Fall-off and half-pressure: N₂F₄ splitting in a warm N₂ line

1. The model and its rate law

Dilute N₂F₄ in a stream of N₂ splits into two NF₂. Let A be N₂F₄ with too little internal energy to split, A* the energized molecule, and M the N₂ collision partner. The model has three steps:

A + M → A* + M, rate constant k₁ (activation)
A* + M → A + M, rate constant k₋₁ (deactivation)
A* → 2 NF₂, rate constant k₂ (decay)

Square brackets denote number densities. N₂F₄ is so dilute that [M] is the density of N₂ and stays constant. Temperature is uniform, and recombination of NF₂ is left out, so all rates below are forward rates. The rate coefficient k_uni is defined by −d[A]/dt = k_uni[A]. NF₂ then forms at the rate 2k_uni[A].

In the steady state, the gain and loss of A* balance:

k₁[M][A] = (k₋₁[M] + k₂)[A*].

The loss of A equals the decay k₂[A*], so

k_uni = k₁k₂[M]/(k₋₁[M] + k₂).

For [M] → 0 this tends to k₀[M] with k₀ = k₁. For [M] → ∞ it tends to k∞ = k₁k₂/k₋₁. Written with these two constants,

k_uni = k₀[M]k∞/(k₀[M] + k∞).

The reciprocal form shows two waiting times in series:

1/k_uni = 1/(k₀[M]) + 1/k∞.

The first term is the time for activation at low density. The second is the time for decay out of an equilibrated population. The longer of the two controls the splitting.

2. What dimensional analysis gives

k₀ has the dimension volume/time, k∞ and k_uni have 1/time, and [M] has 1/volume. Four quantities built from two independent dimensions leave two dimensionless groups:

k_uni/k∞ = F(μ), with μ = k₀[M]/k∞ = k₋₁[M]/k₂.

The reduced density μ compares how often A* is deactivated with how often it decays. The crossover therefore scales as k∞/k₀, whatever F is.

Dimensions and the two limits do not fix F. The function 1 − e^(−μ) also starts as μ and ends at 1, yet it equals 1 − 1/e at μ = 1. The mechanism supplies the missing information:

F(μ) = μ/(1 + μ).

Hence F(1) = 1/2, and the half-density is

[M]½ = k∞/k₀ = k₂/k₋₁.

For an ideal gas at temperature T, the half-pressure is p½ = k_BT k₂/k₋₁, and μ = p/p½.

3. When the steady state holds

The microscopic model has one more dimensionless group, κ = k₁/k₋₁. With time measured in units of 1/k₂, the two decay constants λ of the coupled equations for [A] and [A*] obey

λ² − (1 + μ + κμ)λ + κμ = 0.

Insert λ = aκ + bκ² and collect powers of κ. The first order gives a = μ/(1 + μ), which is the steady-state result. The second gives b = −μ³/(1 + μ)³. The slow decay constant is therefore

k_uni[1 − κμ²/(1 + μ)² + …].

The factor μ²/(1 + μ)² lies below 1 at every density, so the leading relative correction is smaller than κ. The premise of the steady state is κ ≪ 1, and it serves both sides of the crossover.

4. Small and large density

Expanding F on each side gives

μ ≪ 1: k_uni = k₀[M](1 − μ + …)
μ ≫ 1: k_uni = k∞(1 − 1/μ + …)

The errors of these approximations follow in closed form. Relative to k_uni, the first-order law k₀[M] is too high by μ, and the plateau k∞ is too high by 1/μ. With the leading correction included, the two expressions are too low by μ² and 1/μ², respectively.

The local reaction order in M is

n = d ln k_uni/d ln[M] = 1/(1 + μ).

It falls from 1 to 0 and equals 1/2 at the half-density. Doubling [M] multiplies the rate coefficient by 2(1 + μ)/(1 + 2μ). This factor tends to 2 at low density, is 4/3 at μ = 1, and tends to 1 at high density.

For a tolerance δ, the first-order law serves up to μ = δ and the plateau from μ = 1/δ. The fall-off region between them spans a pressure ratio of 1/δ².

5. Small and large values of the rate constants

Each constant is now varied with the others held fixed.

k₀, at fixed k∞ and [M]
Small: k₀[M](1 − k₀[M]/k∞)
Large: k∞(1 − k∞/(k₀[M]))
Crossover: k₀ = k∞/[M]

k∞, at fixed k₀ and [M]
Small: k∞(1 − k∞/(k₀[M]))
Large: k₀[M](1 − k₀[M]/k∞)
Crossover: k∞ = k₀[M]

k₂, at fixed k₁, k₋₁ and [M]
Small: (k₁k₂/k₋₁)(1 − k₂/(k₋₁[M]))
Large: k₁[M](1 − k₋₁[M]/k₂)
Crossover: k₂ = k₋₁[M]

k₋₁, at fixed k₁, k₂ and [M]
Small: k₁[M](1 − k₋₁[M]/k₂)
Large: (k₁k₂/k₋₁)(1 − k₂/(k₋₁[M]))
Crossover: k₋₁ = k₂/[M]

k₁, at fixed k₋₁, k₂ and [M]
k_uni is proportional to k₁ while κ ≪ 1, and there is no crossover in that range.

The premise κ ≪ 1 bounds k₋₁ from below at fixed k₁.

Detailed balance limits how a change of collision partner can act. At fixed temperature it fixes κ, so a partner that activates β times faster also deactivates β times faster. Then k₀ is multiplied by β, k∞ is unchanged, and the half-density is divided by β. The efficiency β and the density enter through the product β[M] alone.

6. Temperature

Hinshelwood's step is to let the internal energy be shared among s classical oscillators. With y the energy divided by RT, its equilibrium distribution is y^(s−1)e^(−y)/(s − 1)!. Let E₀ be the molar threshold energy and ε = E₀/(RT). Repeated integration by parts gives the fraction f above threshold:

f = e^(−ε) Σ εʲ/j!, with j running from 0 to s − 1.

Detailed balance gives κ = f/(1 − f), which is f to leading order for f ≪ 1. This order is used from here on:

k₀ = k₋₁f and k∞ = k₂f.

For ε ≫ s,

f = [ε^(s−1)/(s − 1)!] e^(−ε) [1 + (s − 1)/ε + …].

Take k₋₁ and k₂ as independent of temperature. The factor f then cancels from k∞/k₀. The half-density does not change with temperature, and p½ is proportional to T.

Define the apparent activation energy as Ea = RT² d ln k_uni/dT. At fixed density, differentiating ln f gives

Ea = E₀ − (s − 1)RT + (s − 1)(RT)²/E₀ + ….

At fixed pressure, [M] falls as 1/T, which subtracts a further RT/(1 + μ). This term tends to RT in the first-order regime and to zero on the plateau.

At fixed pressure there is also a crossover temperature,

T× = p k₋₁/(k_B k₂), with μ = T×/T.

For T ≪ T×, k_uni = k∞(1 − T/T× + …). For T ≫ T×, k_uni = k₀[M](1 − T×/T + …), as long as f ≪ 1. Heating at fixed pressure thus moves the gas toward the first-order regime.

7. Numbers for a model line

The line is at 400 K. The model uses these assumed parameters:

E₀ = 80 kJ/mol
s = 6
k₋₁ = 3 × 10⁻¹⁰ cm³ s⁻¹
k₂ = 10⁹ s⁻¹

All results below belong to this model. They are not measured properties of N₂F₄.

First, ε = 24.1 and f = 2.99 × 10⁻⁶, so the steady-state premise κ ≪ 1 is met. The limiting constants are

k₀ = 8.98 × 10⁻¹⁶ cm³ s⁻¹
k∞ = 2990 s⁻¹

and the crossover lies at

[M]½ = 3.33 × 10¹⁸ cm⁻³
p½ = 138 Torr.

Four N₂ pressures give the following values.

p (Torr) | [M] (cm⁻³) | μ | k_uni (s⁻¹) | order n | 1/k_uni (ms)
1 | 2.41 × 10¹⁶ | 0.00724 | 21.5 | 0.993 | 46.5
10 | 2.41 × 10¹⁷ | 0.0724 | 202 | 0.932 | 4.95
100 | 2.41 × 10¹⁸ | 0.724 | 1260 | 0.580 | 0.796
760 | 1.83 × 10¹⁹ | 5.50 | 2530 | 0.154 | 0.395

For a tolerance of 5 %, the first-order law serves up to 6.90 Torr and the plateau from 2760 Torr. The lowest pressure in the table lies in the first-order range. The other three lie in the fall-off region.

With rising pressure, k_uni bends away from the first-order law k₀[M] and levels off toward the plateau k∞; at p½, where the two limiting lines cross, it is half of either. The plot shows all three against the N₂ pressure on logarithmic axes, with the temperature held at 400 K and E₀, s, k₋₁ and k₂ at the model's values.

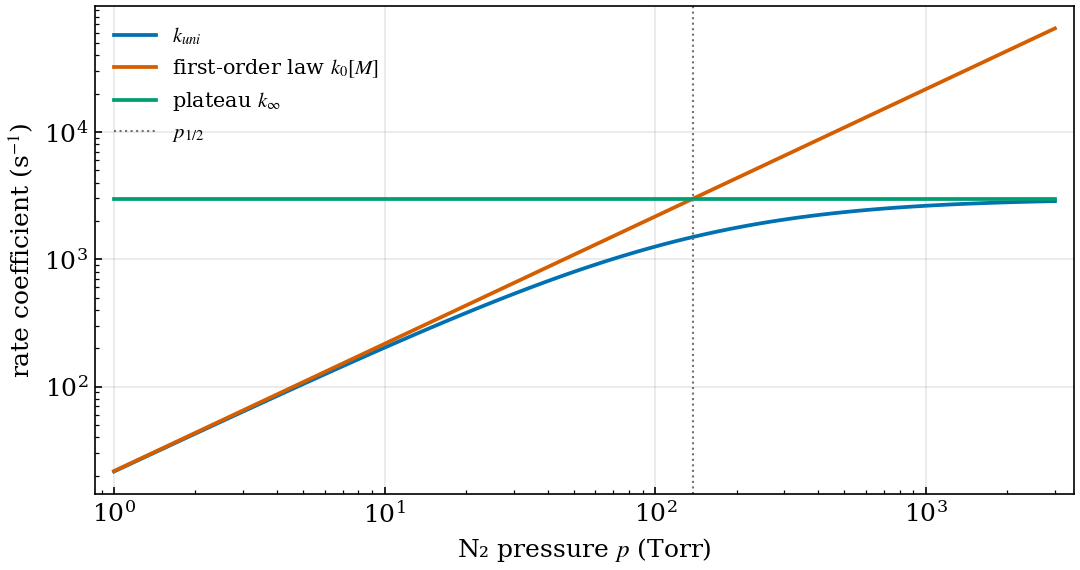

At 10 Torr, the first-order law is too high by 7.24 %. Its corrected form k₀[M](1 − μ) is too low by 0.525 %.

The pressure dependence carries over to the residence time. To leading order in κ, and starting without A*, the fraction of N₂F₄ left after a time t is exp(−k_uni t). After 1 ms it is 0.979 at 1 Torr and 0.0795 at 760 Torr.

At fixed density the apparent activation energy is 64.1 kJ/mol, below the threshold E₀. The three-term expansion gives 64.1 kJ/mol. At a fixed pressure of 100 Torr the value is 62.2 kJ/mol.

The crossover temperature at 100 Torr is 290 K. The line is hotter than this, so μ < 1 and activation is the slower of the two steps in series.

Warming the line from 400 K to 450 K raises p½ by a factor of 1.12, to 155 Torr. The same change raises k∞ by a factor of 8.27. In this model, temperature acts far more strongly on the height of the curve than on the position of its crossover.

8. Finding the crossover from two readings

Multiply the reciprocal rate law by p:

p/k_uni = p/k∞ + p½/k∞.

A plot of p/k_uni against p is a straight line with slope 1/k∞ and intercept p½/k∞. Two readings at the same temperature therefore determine both constants:

k∞ = (p_b − p_a)/(p_b/k_b − p_a/k_a)
p½ = k∞p_a/k_a − p_a

As a made-up example, take k_a = 800 s⁻¹ at 50 Torr and k_b = 2000 s⁻¹ at 300 Torr. The formulas give k∞ = 2860 s⁻¹ and p½ = 129 Torr. The readings lie on opposite sides of this half-pressure.

To reach a chosen fraction φ of the plateau, solve μ/(1 + μ) = φ for the pressure:

p = p½ φ/(1 − φ).

For φ = 1/2 this returns p½. For φ = 3/4 it gives 3p½. As φ approaches 1 the required pressure grows without bound, so each further step toward the plateau costs more N₂ pressure than the last equal step.